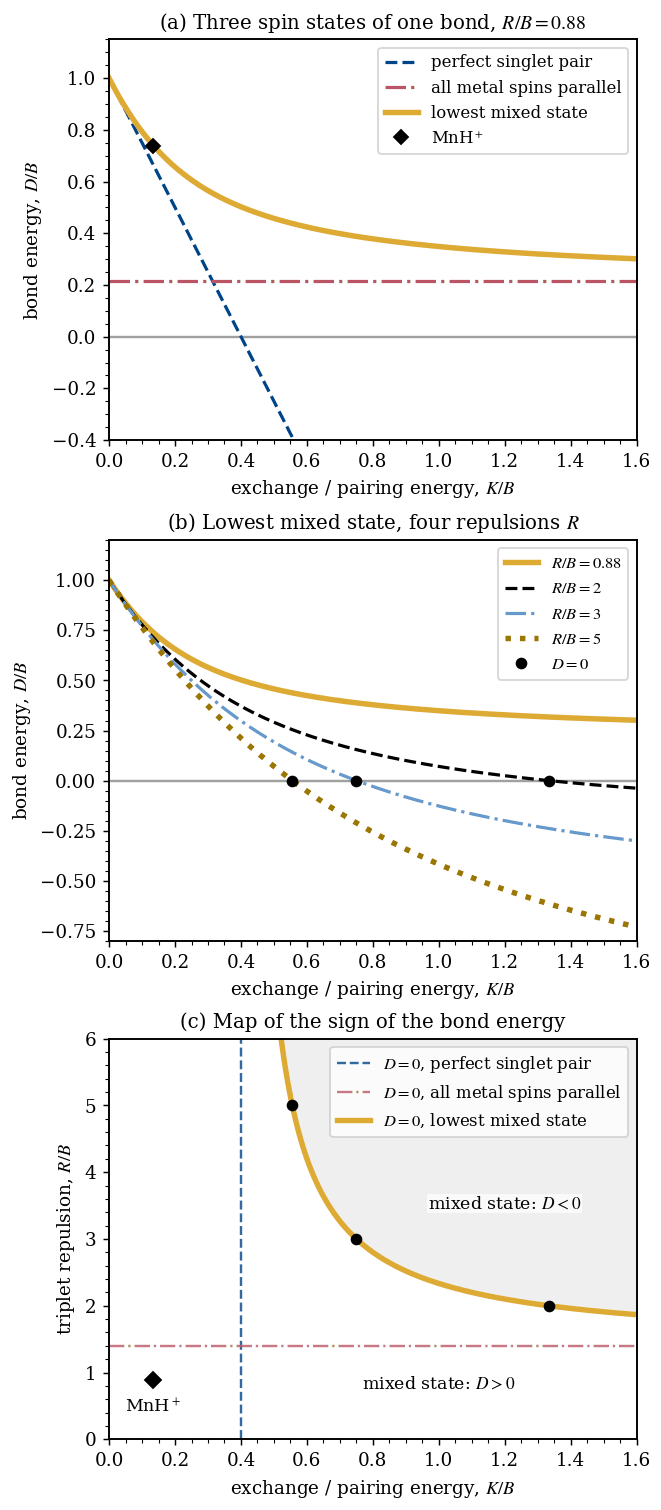

**Tuomas:** I read this as a rule about spin arrangements. A covalent bond to high-spin manganese survives as long as one of two arrangements binds: the perfect singlet pair or the fully parallel metal. The gold curve just smooths the changeover.

**Zanele:** I think it shows a bond where neither arrangement binds.

**Tuomas:** Then build it up for me. What is being bonded?

**Zanele:** A manganese valence electron, parallel to five d electrons, meets a ligand radical with one electron. $B$ is how far a singlet pair would lie below the separated fragments without the exchange cost, and $R$ is how far a triplet pair lies above them. $K$ is the exchange integral with each d electron, and $D$ is the resulting bond energy. It's a spin model at fixed bond length, for a bond that isn't strongly polar.

Start with the blue line in (a). How steep is it?

**Tuomas:** It falls from 1 to 0 by $K/B=0.4$, so the slope is $-2.5$. That's five d electrons at half a $K$ each: an electron in a singlet has no preferred spin direction, so it keeps only half its exchange with each one.

**Zanele:** And the red line is flat because the parallel metal gives up no exchange. It pays in the bond instead: at total spin 5/2, the pair is then only 7/12 singlet and 5/12 triplet, so $D=(7B-5R)/12$. Now look where blue and red cross. If gold only smoothed the changeover, how far above them should it be?

**Tuomas:** Barely above. But the gap is about a third of $B$. Where does that come from?

**Zanele:** The pair interaction doesn't conserve the metal's own spin. It couples the metal septet to the metal quintet, and the lowest state chooses the best mixture. Neither reference line is that state in general.

**Tuomas:** MnH⁺ gains much less, though. Its diamond sits only slightly above the blue line.

**Zanele:** Its exchange is weak compared with its pairing energy, so it stays close to a perfect singlet. Exchange still removes about a quarter of $B$, estimated with the free ion's $K$; orbitals reshaped in the molecule could change that share appreciably.

**Tuomas:** Fine, mixing strengthens a bond. But at that crossing both arrangements already bind. I still say it can't create one.

**Zanele:** Panel (b) adds the repulsion. All four curves leave 1 with the same slope, because a nearly perfect singlet hardly feels $R$. They separate once triplet character enters, and three of them reach zero within the plotted range.

**Tuomas:** So bonds do fail. Where, compared with my two arrangements?

**Zanele:** That's what (c) adds. The singlet binds only to the left of the blue line, and the parallel metal only below the red one. Go to where those lines cross, then move up and to the right. What colour is the background?

**Tuomas:** White, until I reach the gold curve. So there's a whole region where both arrangements have failed and the mixed state still has $D>0$. All right, that settles it: mixing can make the bond. How far does the rescue reach?

**Zanele:** Give each arrangement a share: its own limit divided by the actual value. The singlet's share is $0.4/(K/B)$, and the parallel metal's is $1.4/(R/B)$. Try the middle dot.

**Tuomas:** It's at $K/B=0.75$, $R/B=3$. That gives $0.53+0.47=1.00$.

**Zanele:** The other two dots give the same sum. The gold boundary is

$$\frac{0.4}{K/B}+\frac{1.4}{R/B}=1 .$$

Either arrangement binds alone when its share exceeds one. The mixed state needs only the *sum* to exceed one.

**Tuomas:** Then I could double both limits at once, to $K/B=0.8$ and $R/B=2.8$, and land exactly on the gold curve. It does pass there.

**Zanele:** And the formula explains its two arms. With enormous $R$, triplet character becomes unaffordable, the second share vanishes, and gold closes in on the blue line. With enormous $K$, the metal can't leave its septet, and gold settles towards the red one.

**Tuomas:** So the dashed lines are what remains of the boundary when one kind of compromise is forbidden. The white region between them and the gold curve is what compromise buys.